> I need the energy an electron radiates per unit frequency when a static field turns it through 60°. 10% accuracy is enough. Which formula, and where do I switch?

Go across the plot at your tolerance, $10^{-1}$. A formula is usable where its curve lies below that level.

- **Dipole formula** (black): best for slow electrons, up to about 0.03 MeV.
- **Fast limit** (orange, dashed): best from about 1.4 MeV upwards.
- **Full soft-photon formula**: needed in between, and the reference for both errors. Up to a common prefactor,

$$F=\frac{2\xi^2+1}{\xi\sqrt{\xi^2+1}}\,\operatorname{arsinh}\xi-1,\qquad \xi=\frac{|\mathbf q|}{2m},$$

with $\mathbf q$ the momentum transfer, $m$ the electron mass and $\hbar=c=1$. At 60°, $|\mathbf q|$ equals the electron's momentum.

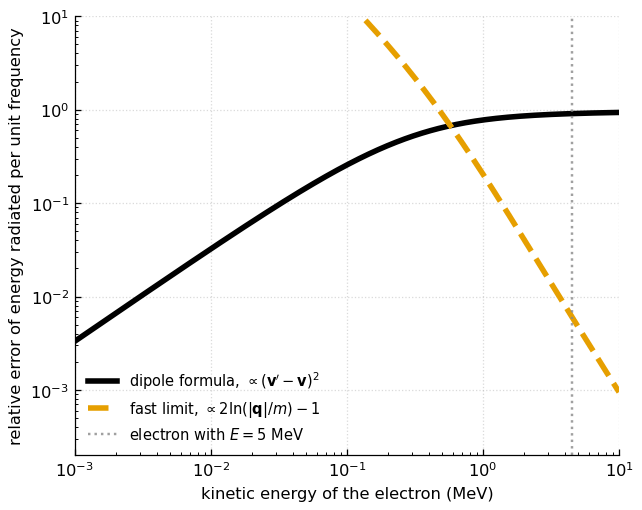

Don't switch at the crossing. Its height is about 0.7, and both formulas err on the low side there, so each returns only about $1-0.7=0.3$ of the correct energy. They agree with each other while missing by a factor of three, and averaging them repairs nothing.

The plot shows only the size of the error, but you can recover the sign for the orange curve. Where it passes $10^0$, $2\ln(|\mathbf q|/m)-1$ is zero; further left the formula predicts negative radiated energy.

If you later need 1%, repeat the reading at $10^{-2}$. The dipole limit retreats by about a factor of ten in energy, the fast limit advances by less than a factor of three. Tightening the tolerance therefore costs you mostly at the slow end. The dotted line, an electron of 5 MeV total energy, tells you whether the fast limit still passes there.

All three options treat the deflection as one sudden kick. So the photon energy must be far below the electron's kinetic energy, and the frequency too low to resolve the turn: the wave's phase at the electron must barely change during it. In a long bending magnet the second condition can fail while the first holds easily. The plot tests neither.

For a scan through the whole energy range, I'd code $F$ once and skip the switching.